# Via opens and metal opens from two chains: what if the fault rates vary across sites?

## Question

I have two continuity chains made of Al lines joined by W plugs, drawn at 350 nm rules. I want the via fault rate $v$ (opens per via) separately from the metal fault rate $u$ (opens per metre of line).

| | vias | metal length | yield |
|---|---|---|---|
| chain 1 | 500000 | 1 m | 0.75 |
| chain 2 | 50000 | 2 m | 0.80 |

With $m_i=-\ln Y_i$ I use

$$v_P=\frac{L_2m_1-L_1m_2}{n_1L_2-n_2L_1},$$

which gives 3.71 × 10⁻⁷ per via. This assumes Poisson yield. A colleague objects that some sites are worse than others, so a single Poisson law can't describe all of them. Where does that enter, and does it change my via rate by enough to care about?

## Answer

It enters when you take the logarithm of a yield averaged over sites. If the fault rates have a relative variance of 0.5 between sites (an assumed value), the first correction raises your via rate by 8.21 %. Below, I treat your two yields as population values, without sampling error.

### Where the assumption enters

A chain conducts if it contains no open. Let the opens be independent, with mean number

$$\mu_i=n_iv+L_iu .$$

If $v$ and $u$ are the same at every site, the Poisson law gives $Y_i=e^{-\mu_i}$, so $m_i=\mu_i$. The two yields then give two linear equations, and solving them gives your formula. The determinant is

$$D=n_1L_2-n_2L_1 ,$$

which vanishes when $n_1/L_1=n_2/L_2$. In that case both chains measure the same combination of $v$ and $u$, and the rates can't be separated.

The step to examine is $m_i=\mu_i$.

### Letting the sites differ

Give each site a random factor $X\ge 0$ that multiplies both fault rates. Take its mean as 1, its variance as $s^2$, and its third moment as finite. Now $v$ and $u$ denote the site averages. I assume that $X$ is constant within a chain and has the same distribution for both chains.

At a site with factor $X$, the chain conducts with probability $e^{-\mu_iX}$. The measured yield is the average of this:

$$Y_i=\left\langle e^{-\mu_iX}\right\rangle
=1-\mu_i+\tfrac12(1+s^2)\mu_i^2+O(\mu_i^3),$$

because $\langle X^2\rangle=1+s^2$. Taking the logarithm gives

$$m_i=\mu_i-\tfrac12s^2\mu_i^2+O(\mu_i^3).$$

So, at this order, variation between sites makes $m_i$ smaller than the mean number of opens. Inverting the series,

$$\mu_i=m_i+\tfrac12s^2m_i^2+O(m_i^3).$$

The linear equations still hold for $\mu_i$. Put this expression in place of $m_i$ in your formula:

$$\boxed{\,v=v_P+\frac{s^2}{2}\,\frac{L_2m_1^2-L_1m_2^2}{n_1L_2-n_2L_1}+O(m^3)\,}$$

Here $O(m^3)$ means third order in $m_1$ and $m_2$ jointly, at fixed chain dimensions. The denominator is unchanged, so the chains still need different via-to-length ratios.

### How large it is for your chains

Your data give $m_1=$ 0.288 and $m_2=$ 0.223. To test the truncated series, I also use a specific model in which $X$ has a gamma distribution. The average then has a closed form:

$$Y_i=(1+s^2\mu_i)^{-1/s^2},\qquad \mu_i=\frac{Y_i^{-s^2}-1}{s^2}.$$

Here are the results for three assumed variances:

| $s^2$ | $v$, first correction | change from $v_P$ | $v$, full gamma model |
|---|---|---|---|
| 0.25 | 3.86 × 10⁻⁷ | 4.11 % | 3.86 × 10⁻⁷ |
| 0.5 | 4.01 × 10⁻⁷ | 8.21 % | 4.03 × 10⁻⁷ |
| 1 | 4.32 × 10⁻⁷ | 16.4 % | 4.39 × 10⁻⁷ |

The first correction is proportional to $s^2$. In all three rows the full gamma result is higher still. For the middle row, the total change is 8.66 %, of which the first correction supplies 94.8 %.

These shifts belong to the model with the stated variances. Your two yields can't determine $s^2$ as well, since that would mean finding three unknowns from two numbers.

The plot below shows the via rate $v$ against the assumed variance $s^2$, with your chain dimensions and the yields $Y_1=$ 0.75 and $Y_2=$ 0.80 held fixed. Both the first correction and the full gamma result start close to the Poisson value $v_P$ and rise with $s^2$. The gamma curve bends upwards, so the straight line of the first correction falls further below it as the variance grows.

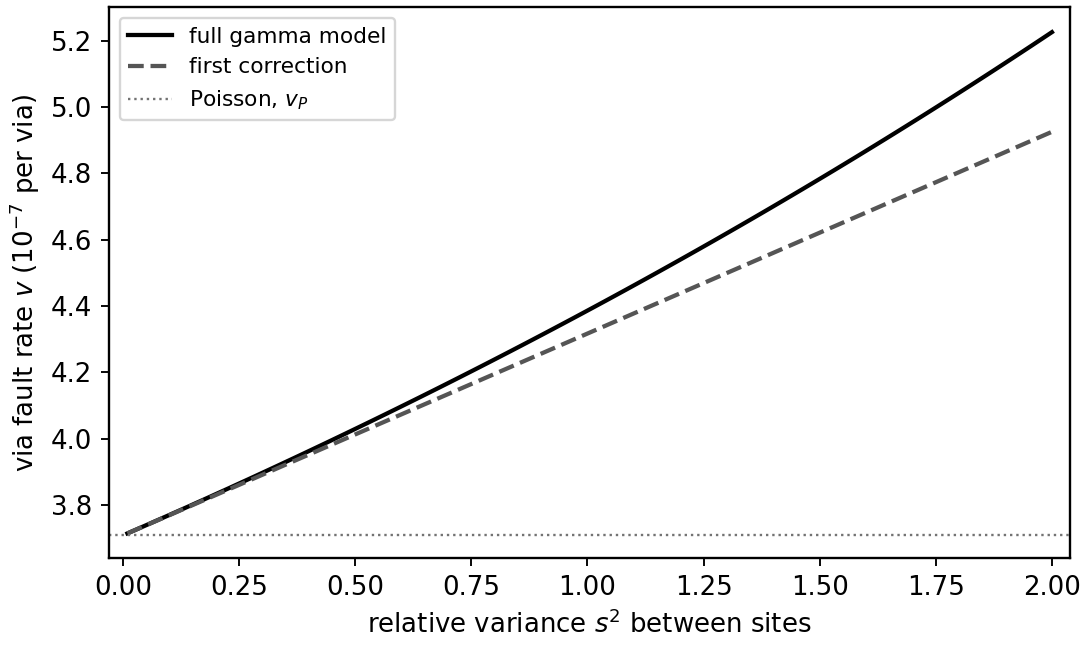

### Would equal metal lengths help?

They remove one part of the problem. Set $L_1=L_2$ in the boxed result, and it becomes

$$v=v_P\left[1+\tfrac12s^2(m_1+m_2)\right]+O(m^3).$$

The error is now a scale factor on the via rate. If the vias are perfect, the two chains have equal yields and $v_P=0$, as it should be.

With unequal lengths, perfect vias can produce a false signal. Put $v=0$, so that $\mu_i=L_iu$. Your formula then returns

$$v_P=\frac{s^2}{2}\,\frac{u^2L_1L_2(L_2-L_1)}{n_1L_2-n_2L_1}+O(u^3).$$

To put a number on this, take $s^2=$ 0.5 and a metal fault rate of 0.108 per metre, which is the first-corrected value from your data. To leading order, the false via rate is 6.11 × 10⁻⁹ per via. It comes entirely from metal opens: the quadratic term in $m_i$ isn't proportional to length, so the linear solution doesn't cancel it.

### How to measure the missing variance

Add a probe tap at the middle of chain 1, so that each half has $n_1/2$ vias and length $L_1/2$. Let $Y_h$ be the yield of one half and $m_h=-\ln Y_h$. Each half has mean $\mu_1/2$, hence

$$2m_h-m_1
=\left(\mu_1-\tfrac14s^2\mu_1^2\right)-\left(\mu_1-\tfrac12s^2\mu_1^2\right)+O(\mu_1^3)
=\tfrac14s^2\mu_1^2+O(\mu_1^3).$$

To leading order, therefore,

$$s^2\simeq\frac{4(2m_h-m_1)}{m_1^2}.$$

With identical rates at every site, your chain 1 would have $Y_h=\sqrt{Y_1}=$ 0.8660. The gamma model with $s^2=$ 0.5 predicts 0.8616 instead. Inserting that predicted half-yield into the leading-order formula returns $s^2=$ 0.500. The difference between the two half-yields is 0.45 percentage points, so the half-yield must be measured more finely than that to tell the two cases apart.

Once you have $s^2$, replace each $m_i$ by $m_i+s^2m_i^2/2$ before solving for $v$ and $u$.